\paragraph{The question.}
The occupied $\pi$ orbitals of a polyene are combined into orbitals localised on the double bonds, and the locality of each is measured by its second and fourth central moments. In which direction, and by how much, do these measures and the bounds built on them move when (1) the bond alternation is halved, (2) the atomic function changes its radial shape, (3) the cutoff radius is doubled, (4) each orbital is mixed with its neighbours, (5) the moments are raised to a higher power before their sum is minimised, and (6) the chain is lengthened?

\paragraph{Expanding the fourth moment.}
For a real normalised orbital $\phi$ write $\langle F\rangle=\int F\,\phi^2\,d^3r$, and let $\langle r^4\rangle$ be finite. The centre, the spread and the fourth central moment are
\begin{equation}
\mathbf R=\langle\mathbf r\rangle,\qquad
\Omega=\langle|\mathbf r-\mathbf R|^2\rangle,\qquad
\mu_4=\langle|\mathbf r-\mathbf R|^4\rangle .
\end{equation}
Square $r^2-2\mathbf R\cdot\mathbf r+R^2$ and average. Of the six terms, $R^4$ and $-4R^2\,\mathbf R\cdot\langle\mathbf r\rangle$ combine to $-3R^4$, which leaves
\begin{equation}
\mu_4=\langle r^4\rangle-4\,\mathbf R\cdot\langle\mathbf r\,r^2\rangle+2R^2\langle r^2\rangle+4\,\mathbf R\cdot\langle\mathbf r\mathbf r\rangle\cdot\mathbf R-3R^4 .
\label{eq:mu4}
\end{equation}
Here $\langle\mathbf r\mathbf r\rangle$ is the tensor with components $\langle r_ar_b\rangle$. Summed over the occupied orbitals of a finite molecule, $\langle r^4\rangle$ is a trace and is unchanged when the orbitals are rotated among themselves. Minimising the sum of the $\mu_4$ therefore acts through the terms of \eqref{eq:mu4} that contain $\mathbf R$.

\paragraph{Why a moment bounds a tail.}
Let $W(L)$ be the weight of $\phi^2$ at distances $|\mathbf r-\mathbf R|\ge L$. For $k>0$ the function $(|\mathbf r-\mathbf R|/L)^k$ is at least 1 in that region and non-negative elsewhere, so its average is at least $W$. This is Markov's inequality, and for $k=2$ and $k=4$ it reads
\begin{equation}
W(L)\le\frac{\Omega}{L^2},\qquad W(L)\le\frac{\mu_4}{L^4}.
\label{eq:tail}
\end{equation}
The second bound is the smaller one for $L>L_\times=\sqrt{\mu_4/\Omega}$. With the shape ratio $\kappa=\mu_4/\Omega^2$ the crossing lies at $L_\times=\sqrt{\kappa\Omega}$. Since $\mu_4-\Omega^2$ is the variance of $|\mathbf r-\mathbf R|^2$, we have $\kappa\ge1$.

\paragraph{Where $5/3$ and $5/2$ come from.}
Take an orbital of angular momentum $l$ whose radial distribution is proportional to $r^{2l+2}\exp[-(r/b)^\nu]$. Its density is even under inversion, so $\mathbf R=0$, and
\begin{equation}
\langle r^k\rangle=b^k\,\frac{\Gamma[(2l+3+k)/\nu]}{\Gamma[(2l+3)/\nu]} .
\end{equation}
The length $b$ cancels from $\kappa$. For a Gaussian ($\nu=2$) and an exponential ($\nu=1$),
\begin{equation}
\kappa_{\rm G}=\frac{2l+5}{2l+3},\qquad
\kappa_{\rm E}=\frac{(2l+5)(2l+6)}{(2l+3)(2l+4)} .
\label{eq:shape}
\end{equation}
For $l=0$ these are $5/3$ and, for the $1s$ density, $5/2$. For the $p$ functions of a $\pi$ system they are $7/5$ and $28/15$.

\paragraph{What a power guarantees.}
Let $s_p\ge0$ be $\Omega$ or $\mu_4$ of orbital $p=1,\dots,N$, let $s_{\max}$ be the largest of them, and take $m\ge1$. The sum of the $s_p^m$ contains the term $s_{\max}^m$, and none of its $N$ terms is larger. Hence
\begin{equation}
s_{\max}\le S_m\equiv\Big(\sum_p s_p^m\Big)^{1/m}\le N^{1/m}s_{\max}.
\label{eq:norm}
\end{equation}
Fix a family of orthogonal transformations of the occupied orbitals. Let $s_*$ be the smallest $s_{\max}$ attainable in it, and let $s_{\max}^{(m)}$ belong to the transformation that minimises $S_m$. By the left inequality, $s_{\max}^{(m)}$ is at most the minimum of $S_m$. That minimum is at most the value of $S_m$ for the transformation that attains $s_*$, to which the right inequality applies. Thus
\begin{equation}
s_*\le s_{\max}^{(m)}\le N^{1/m}s_* .
\label{eq:guar}
\end{equation}
With $s=\mu_4$, every orbital of the optimised set, the least local one included, obeys $W(L)\le N^{1/m}s_*/L^4$.

\paragraph{The model chain.}
Carbon sites lie on the $x$ axis at $x_j=d\,\xi_j$, with an assumed equal spacing $d$ of 1.2~\AA. Each brings one electron and one $p_z$ function. The H\"uckel Hamiltonian couples neighbours by $-t(1+\delta)$ across double bonds and $-t(1-\delta)$ across single bonds, with $t>0$ and $0<\delta\le1$. The reference alternation is assumed to be $\delta=0.1$, and the sites stay fixed when $\delta$ changes. The site function is proportional to $z\,e^{-\zeta r}$ with an assumed $\zeta$ of 3~\AA$^{-1}$, so that its spread is $\omega=15/(2\zeta^2)=0.833$~\AA$^2$ and its shape ratio is $\kappa_0=28/15$. Products of functions on different sites are set to zero. An orbital with coefficients $c_j$ then has the density of the site functions added with weights $c_j^2$. All numbers below belong to this model.

\paragraph{Separating chain and atom.}
Define the dimensionless site moments $X_k=\sum_jc_j^2(\xi_j-\bar\xi)^k$, with $\bar\xi=\sum_jc_j^2\xi_j$. A point at $\boldsymbol\rho$ from a site that lies a distance $a$ along the chain from the centre has squared distance $a^2+2a\rho_x+\rho^2$. Terms odd in $\boldsymbol\rho$ average to zero, and a $p_z$ density has $\langle\rho_x^2\rangle=\omega/5$. The cross terms of the square therefore give $2a^2\omega+4a^2\omega/5$, and
\begin{equation}
\Omega=d^2X_2+\omega,\qquad
\mu_4=d^4X_4+\tfrac{14}{5}\,d^2\omega X_2+\kappa_0\omega^2 .
\label{eq:conv}
\end{equation}

\paragraph{The bond orbital of the infinite chain.}
Put the two sites of double bond $n$ at $\xi=2n-\frac12$ (A) and $\xi=2n+\frac12$ (B). For Bloch amplitudes $e^{iq\xi}u_{\rm A,B}(q)$ with $|q|\le\pi/2$, the AB element of the Hamiltonian is $-2t(\cos q+i\delta\sin q)$, and the gap is $4t\delta$. Let $\theta(q)$ be the continuous phase of $\cos q+i\delta\sin q$, with $\theta(0)=0$. The occupied band gives the orbital
\begin{equation}
c_j=\frac1\pi\int_{-\pi/2}^{\pi/2}e^{iq\xi_j}u_{\rm A,B}(q)\,dq,\qquad
u_{\rm A,B}=\frac{e^{i(\chi\pm\theta/2)}}{\sqrt2},
\label{eq:wannier}
\end{equation}
with the upper sign on A sites. The free phase $\chi(q)$ is taken real, smooth, odd and of period $\pi$. The coefficients are then real, and the orbital and its translates by whole cells are orthonormal.

Because $\theta(q+\pi)=\theta(q)+\pi$, the integrand is periodic and integration by parts leaves no boundary term. Multiplying $c_j$ by $\xi_j$ thus amounts to applying $i\,d/dq$ to $u$. With an overbar on functions of $q$ for the zone average, Parseval's theorem gives $\bar\xi=-\overline{\chi'}=0$ and
\begin{equation}
X_2=\tfrac14\overline{\theta'^2}+\overline{\chi'^2},\qquad
X_4=\tfrac14\overline{\theta''^2}+\tfrac1{16}\overline{\theta'^4}+\overline{\chi''^2}+\tfrac32\overline{\theta'^2\chi'^2}+\overline{\chi'^4}.
\label{eq:phase}
\end{equation}
Every term containing $\chi$ is non-negative. Among these sets of translates, $\chi=0$ therefore minimises $\Omega$ and $\mu_4$ together, and it is the reference orbital.

\paragraph{Doing the averages.}
Differentiation gives
\begin{equation}
\theta'=\frac{\delta}{\cos^2q+\delta^2\sin^2q}=\frac1{\eta+\sqrt{\eta^2-1}\,\cos2q},\qquad
\eta=\frac{1+\delta^2}{2\delta}.
\label{eq:theta}
\end{equation}
Laplace's integral for the Legendre polynomials yields $\overline{\theta'^k}=P_{k-1}(\eta)$. A further derivative gives $\theta''^2=4(2\eta\,\theta'^3-\theta'^4-\theta'^2)$, whose average is $2\eta(\eta^2-1)$. With $P_1=\eta$ and $P_3=(5\eta^3-3\eta)/2$, the reference orbital has
\begin{equation}
X_2=\frac\eta4,\qquad X_4=\frac{\eta\,(21\eta^2-19)}{32}.
\label{eq:closed}
\end{equation}
At $\delta=1$ these reduce to $1/4$ and $1/16$, the moments of an isolated double bond with half its weight at each of $\xi=\pm\frac12$.

\paragraph{Change 1: halve the alternation.}
\emph{Reasoning.} Lowering $\delta$ raises $\eta$, and both moments in \eqref{eq:closed} increase with $\eta\ge1$, so the orbital spreads. For small $\delta$, the function $\theta'$ is a peak at the zone boundary of height $1/\delta$ and width of order $\delta$, and $\theta''$ is of order $\delta^{-2}$ there. By \eqref{eq:phase}, $X_2$ scales as $\delta\cdot\delta^{-2}$ and $X_4$ as $\delta\cdot\delta^{-4}$. Halving $\delta$ should about double $X_2$ and multiply $X_4$ by about eight. The atomic terms in \eqref{eq:conv} grow more slowly or stay constant, so $\Omega$ and $\mu_4$ should grow by smaller factors.

\emph{Calculation.} Equations \eqref{eq:closed} and \eqref{eq:conv} give the following values.
\begin{center}
\begin{tabular}{ccccccc}
$\delta$ & $X_2$ & $X_4$ & $\Omega$ (\AA$^2$) & $\mu_4$ (\AA$^4$) & $\kappa$ & $L_\times$ (\AA)\\
\hline
0.20 & 0.650 & 10.0 & 1.77 & 24.2 & 7.73 & 3.70\\
0.10 & 1.26 & 81.5 & 2.65 & 174.6 & 24.8 & 8.11\\
0.05 & 2.51 & 655.2 & 4.44 & 1368.4 & 69.3 & 17.6
\end{tabular}
\end{center}
From the second row to the third, $X_2$ grows by a factor of 1.99 and $X_4$ by 8.04; $\Omega$ grows by 1.68 and $\mu_4$ by 7.84. The radius at which the fourth-moment bound guarantees a given weight scales as $\mu_4^{1/4}$ and grows by a factor of 1.67. In all three rows $\kappa$ exceeds the value $5/2$ of a $1s$ density. Halving the gap by halving $t$ would leave every entry unchanged, because $t$ does not appear in $\theta$.

\paragraph{Change 2: make the site function Gaussian.}
Replace $z\,e^{-\zeta r}$ by a Gaussian $p_z$ function of the same spread $\omega$, keeping the coefficients $c_j$.

\emph{Reasoning.} The angular factor is the same, so in \eqref{eq:conv} the one quantity that changes is $\kappa_0$. The spread $\Omega$ does not respond. By \eqref{eq:shape}, $\kappa_0$ drops by a quarter, from $28/15$ to $7/5$, and
\begin{equation}
\Delta\mu_4=-\tfrac7{15}\,\omega^2
\end{equation}
at any $\delta$. The relative decrease is a quarter of the share that $\kappa_0\omega^2$ has in $\mu_4$, and it should shrink as the orbital extends along the chain.

\emph{Calculation.} The fourth moment falls by 0.324~\AA$^4$. For the isolated double bond, where $\mu_4=2.27$~\AA$^4$, this is 14.3 per cent. For the reference chain it is 0.186 per cent, since the term $d^4X_4$ supplies 96.8 per cent of $\mu_4$ there.

\paragraph{Change 3: double the cutoff radius.}
The weights $c_j^2$ form a normalised distribution by themselves. The weight $W$ on sites with $|\xi_j|\ge\Lambda=L/d$ therefore obeys \eqref{eq:tail} in the form $W\le X_2/\Lambda^2$ and $W\le X_4/\Lambda^4$.

\emph{Reasoning.} Doubling $\Lambda$ divides the first bound by 4 and the second by 16. For the reference orbital they cross at $\Lambda=\sqrt{X_4/X_2}=8.04$. The second moment should give the better bound at $\Lambda=4$, and the fourth moment at $\Lambda=16$.

\emph{Calculation.} With $\sigma=(1-\delta)/(1+\delta)$,
\begin{equation}
e^{i(\theta-q)/2}=(1+\sigma e^{-2iq})^{1/4}\,(1+\sigma e^{2iq})^{-1/4}.
\end{equation}
Insert the two binomial series into \eqref{eq:wannier} with $\chi=0$. The integral selects the terms
\begin{equation}
c_{{\rm A},n}=c_{{\rm B},-n}=\frac1{\sqrt2}\sum_{k\ge\max(0,-n)}\binom{1/4}{k+n}\binom{-1/4}{k}\sigma^{2k+n}.
\label{eq:series}
\end{equation}
Summing the squares over the outer sites gives the weights, listed in per cent with their bounds.
\begin{center}
\begin{tabular}{cccc}
$\Lambda$ & $W$ & $X_2/\Lambda^2$ & $X_4/\Lambda^4$\\
\hline
4 & 1.47 & 7.89 & 31.8\\
8 & 0.266 & 1.97 & 1.99\\
16 & 0.0207 & 0.493 & 0.124
\end{tabular}
\end{center}
The bounds change order as predicted. The weight itself falls by factors of 5.51 and 12.9. The first factor is below 16, so a bound proportional to $\Lambda^{-4}$ does not fix the response of $W$ over a given interval. The binomial coefficients in \eqref{eq:series} are at most 1 in modulus, whence $|c_{{\rm A},n}|\le\sigma^{|n|}/[\sqrt2\,(1-\sigma^2)]$. The weight thus decays at least exponentially, and its ratio to either bound tends to zero as $\Lambda\to\infty$.

\paragraph{Change 4: mix each orbital with its neighbours.}
Set $\chi=\varepsilon\sin2q$. To first order this adds $\varepsilon/2$ times the left neighbour and $-\varepsilon/2$ times the right neighbour to each orbital. The occupied space is unchanged.

\emph{Reasoning.} By \eqref{eq:phase} both moments rise for either sign of $\varepsilon$, starting at second order. For large $\eta$ the increase of $X_2$ is of order $\varepsilon^2$, against a reference value of order $\eta$. The increase of $X_4$ is led by the cross term, of order $\varepsilon^2\eta$, against a reference value of order $\eta^3$. In relative terms the fourth moment should respond less than the second, by a factor of order $1/\eta$, which reverses the ranking of Change 1.

\emph{Calculation.} Equation \eqref{eq:theta} gives $\sqrt{\eta^2-1}\,\theta'\cos2q=1-\eta\theta'$. Squaring and averaging yields $\overline{\theta'^2\cos^22q}=(\eta^2+\eta-1)/(\eta+1)$, and so
\begin{equation}
\Delta X_2=2\varepsilon^2,\qquad
\Delta X_4=\Big(8+6\,\frac{\eta^2+\eta-1}{\eta+1}\Big)\varepsilon^2+6\varepsilon^4 .
\end{equation}
For small $\varepsilon$ and large $\eta$ the relative changes are $8\varepsilon^2/\eta$ and $64\varepsilon^2/(7\eta^2)$. Their ratio $8/(7\eta)$ equals 0.226 at the reference alternation. With $\varepsilon=0.3$ the full expressions raise $X_2$ by 14.3 per cent and $X_4$ by 4.18 per cent, a ratio of 0.293.

\paragraph{Change 5: raise the power.}
Translates have equal moments, so $m$ has no influence on the choice of $\chi$. To obtain unequal orbitals, cut the reference chain to six sites with three double bonds, a model of hexatriene. Its occupied orbitals, in order of energy, are $\psi_1$, $\psi_2$ and $\psi_3$; the second is odd under reflection through the middle of the chain and the others are even. Put $a_\pm=1\pm\delta$ and write the energy as $-\lambda t$. The H\"uckel equations on the sites $\xi=\frac52,\frac32,\frac12$ give
\begin{equation}
c\propto(a_+a_-,\ \lambda a_-,\ \lambda^2-a_+^2),\qquad
(\lambda\mp a_+)(\lambda^2-a_+^2)=\lambda a_-^2 ,
\end{equation}
with the upper sign in $\mp$ for even orbitals. The occupied orbitals have $\lambda>0$ and are normalised with a positive coefficient at $\xi=\frac52$. As the family of transformations take one central orbital and two end orbitals that are mirror images,
\begin{equation}
\phi_{\rm c}=\psi_1\cos\gamma-\psi_3\sin\gamma,\qquad
\phi_\pm=\frac{\psi_1\sin\gamma+\psi_3\cos\gamma\pm\psi_2}{\sqrt2},
\end{equation}
with $0\le\gamma<\pi$. Let $s_{\rm c}(\gamma)$ and $s_{\rm e}(\gamma)$ be the fourth moments \eqref{eq:conv} of the central orbital and of an end orbital, each about its own centre. With primes now denoting $d/d\gamma$, a minimum of $s_{\rm c}^m+2s_{\rm e}^m$ satisfies
\begin{equation}
\Big(\frac{s_{\rm c}}{s_{\rm e}}\Big)^{m-1}=g,\qquad g\equiv-\frac{2s_{\rm e}'}{s_{\rm c}'} .
\label{eq:stat}
\end{equation}

\emph{Reasoning for the sign.} Let $\Delta$ denote the change from the optimum for $m=1$ to that for some $m>1$. The first optimum minimises the plain sum, so $\Delta s_{\rm c}+2\Delta s_{\rm e}\ge0$. The second minimises the sum of powers, and the convex function $s^m$ lies above its tangent. With $s_{\rm c}$ and $s_{\rm e}$ taken at the first optimum, these facts give
\begin{equation}
0\ge s_{\rm c}^{m-1}\Delta s_{\rm c}+2s_{\rm e}^{m-1}\Delta s_{\rm e}\ge\big(s_{\rm c}^{m-1}-s_{\rm e}^{m-1}\big)\Delta s_{\rm c}.
\end{equation}
If the central orbital starts as the least local one, then $\Delta s_{\rm c}\le0$ and $\Delta s_{\rm e}\ge0$: it contracts at the expense of the end orbitals.

\emph{Reasoning for the size.} Suppose that $s_*$ is attained at an angle $\gamma_*$ where the two curves cross with $s_{\rm c}'>0>s_{\rm e}'$, and that $g$ has the value $g_*>1$ there. For large $m$, \eqref{eq:stat} requires $\ln(s_{\rm c}/s_{\rm e})\simeq(\ln g_*)/m$. Near the crossing this logarithm is $(s_{\rm c}'-s_{\rm e}')(\gamma-\gamma_*)/s_*$, while $s_{\rm c}/s_*-1$ is $s_{\rm c}'(\gamma-\gamma_*)/s_*$. Eliminating the angle gives, to leading order in $1/m$,
\begin{equation}
\frac{s_{\max}^{(m)}}{s_*}-1\simeq\frac{2\ln g_*}{2+g_*}\,\frac1m .
\label{eq:excess}
\end{equation}
At large $m$, each doubling of the power should halve the excess of the least local orbital over $s_*$.

\emph{Calculation.} The smallest $s_{\max}$ is found at a crossing of the supposed kind, with $\gamma_*=0.747$~rad, $s_*=7.47$~\AA$^4$ and $g_*=1.47$. The table lists the moments at the minimum of $S_m$ in \AA$^4$. Its last three columns give the excess $s_{\max}^{(m)}/s_*-1$ in per cent: as calculated, as predicted by \eqref{eq:excess}, and as bounded by \eqref{eq:guar} with $N=3$.
\begin{center}
\begin{tabular}{ccccccc}
$m$ & $s_{\rm c}$ & $s_{\rm e}$ & $s_{\rm c}+2s_{\rm e}$ & calculated & predicted & bound\\
\hline
1 & 9.70 & 6.12 & 21.94 & 29.9 & 22.2 & 200\\
2 & 8.42 & 6.83 & 22.08 & 12.8 & 11.1 & 73.2\\
4 & 7.91 & 7.16 & 22.23 & 5.92 & 5.54 & 31.6\\
16 & 7.58 & 7.39 & 22.36 & 1.41 & 1.39 & 7.11
\end{tabular}
\end{center}
The central orbital is the least local one at $m=1$, and both signs come out as predicted. From $m=1$ to $m=16$ its fourth moment, and with it its bound $\mu_4/L^4$, falls by 21.9 per cent, while the sum of the three moments rises by 1.9 per cent. At $m=16$ the predicted excess agrees with the calculated one to within five per cent of its value.

The fourth moments $s_{\rm c}$ and $s_{\rm e}$ of the six-site chain at $\delta=0.1$ are plotted against the angle $\gamma$, together with their mean over the three orbitals; vertical lines mark the minima of $S_m$ for $m=1$, 2 and 4. As the power rises, the optimum moves from the minimum of the mean towards the crossing at $\gamma_*=0.747$~rad, where both moments equal $s_*=7.47$~\AA$^4$. The mean is nearly flat over this interval while $s_{\rm c}$ is steep, so the least local orbital contracts at little cost to the sum.

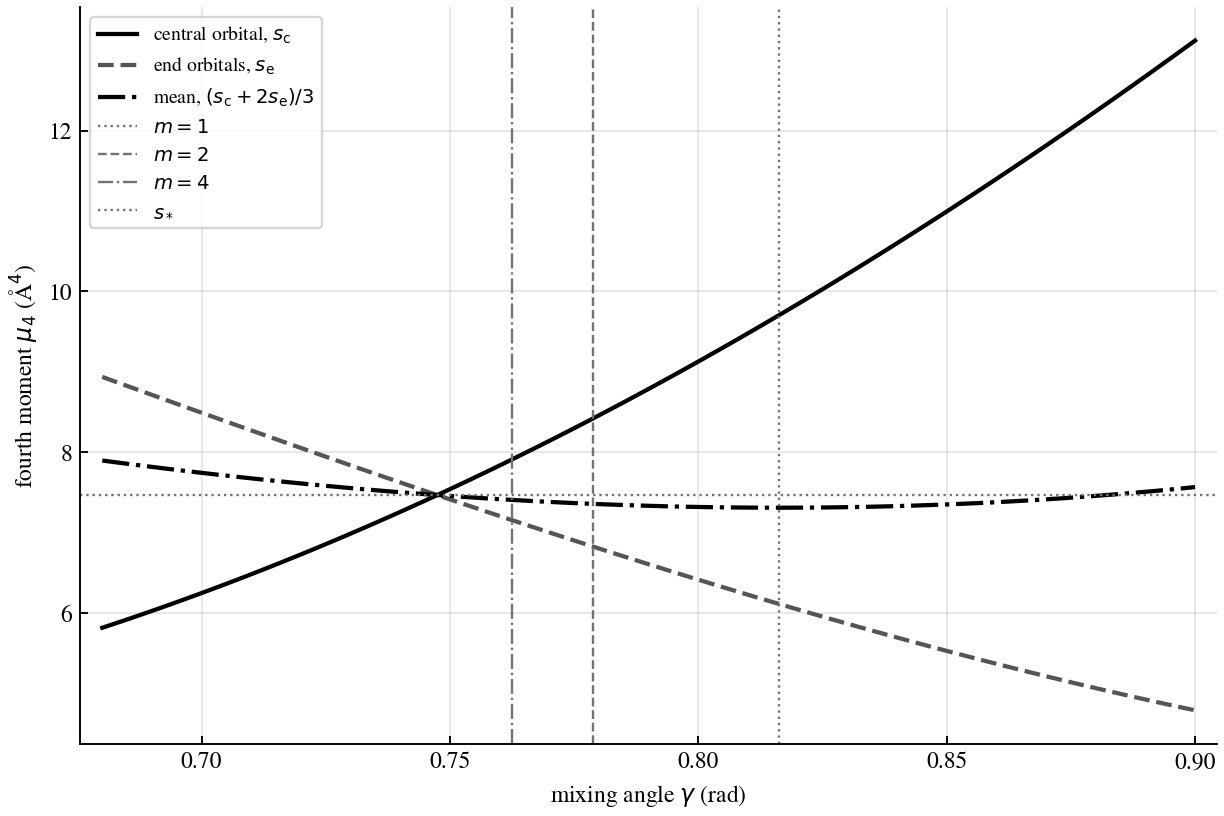

\paragraph{Change 6: lengthen the chain.}
Consider a set of $N$ bond orbitals in which one has the moment $s_1=fs$, with $f>1$, and the others have the moment $s$. The sensitivity of the functional to the least local orbital is
\begin{equation}
w=\frac{\partial\ln S_m}{\partial\ln s_1}=\frac{s_1^m}{\sum_ps_p^m}=\frac{f^m}{f^m+N-1}.
\label{eq:share}
\end{equation}

\emph{Reasoning.} Adding orbitals lowers $w$. For $N$ large compared with $f^m$, a tenfold length divides $w$ by about ten, and a higher power weakens this response. Since $w$ depends on $(N-1)/f^m$, the power needed to hold it fixed grows as the logarithm of $N-1$. The guarantee \eqref{eq:guar} has a logarithmic cost as well: it ensures $s_{\max}^{(m)}\le(1+\tau)s_*$ for a tolerance $\tau>0$ when
\begin{equation}
m\ge\frac{\ln N}{\ln(1+\tau)} .
\label{eq:power}
\end{equation}

\emph{Calculation.} Assume $f=2$ and lengthen the chain from 30 to 300 double bonds. At $m=1$, \eqref{eq:share} falls from 6.45 to 0.664 per cent, by a factor of 9.71. At $m=8$ it falls from 89.8 to 46.1 per cent, by a factor of 1.95. Raising $m$ by 3.37 restores the sensitivity of the shorter chain, whatever the starting power. For $\tau=0.1$, the power that suffices by \eqref{eq:power} rises from 35.7 to 59.8, and each further tenfold lengthening adds 24.2 to it.